# Predict a curve that isn't drawn

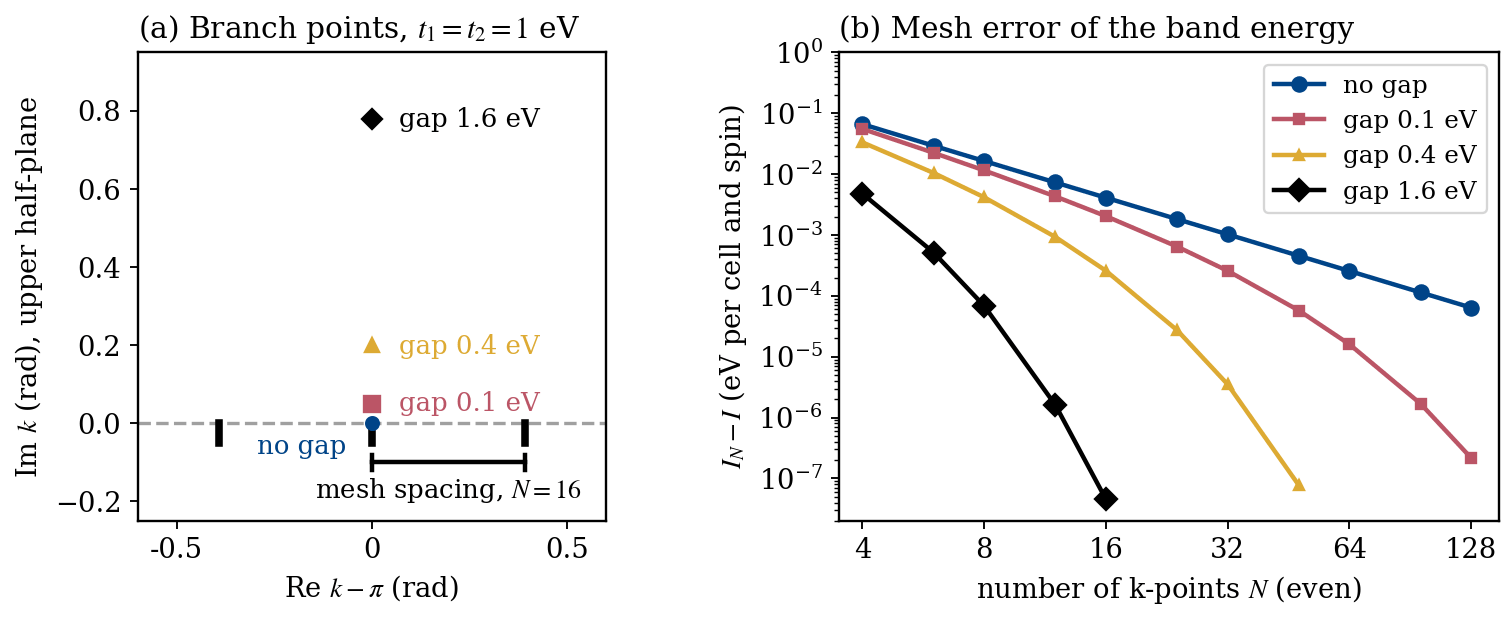

A model chain has two sites per cell, equal hoppings $t_1=t_2$, and alternating site energies that open the gap. Its lower band is filled. Panel (b) shows the error when the band energy is averaged over $N$ k-points. Panel (a) shows the height $h$ of each branch point, where the band energy stops being analytic.

**Exercise.** Compare the yellow and salmon curves at equal $hN$. Use what you find to predict the error for a gap of 0.025 eV at $N=128$.

## Solution

In panel (a), the salmon and yellow heights are about 0.05 and 0.20, so a quarter of the gap gives a quarter of $h$. Equal $hN$ then requires four times as many points.

In panel (b), yellow at $N=16$ reads $2.6\times10^{-4}$ eV and salmon at $N=64$ reads $1.6\times10^{-5}$ eV. The error falls by 16, not 4.

Near the gap, shrinking both the gap and the k-spacing fourfold shrinks the energies fourfold. Each point also carries a quarter of the weight: $4\times4=16$.

The new chain at $N=128$ therefore matches salmon at $N=32$:

$$\frac{2.6\times10^{-4}\ \text{eV}}{16}\approx1.6\times10^{-5}\ \text{eV}.$$

The rule needs small gaps: from black at $N=8$ to yellow at $N=32$, the factor is nearer 20.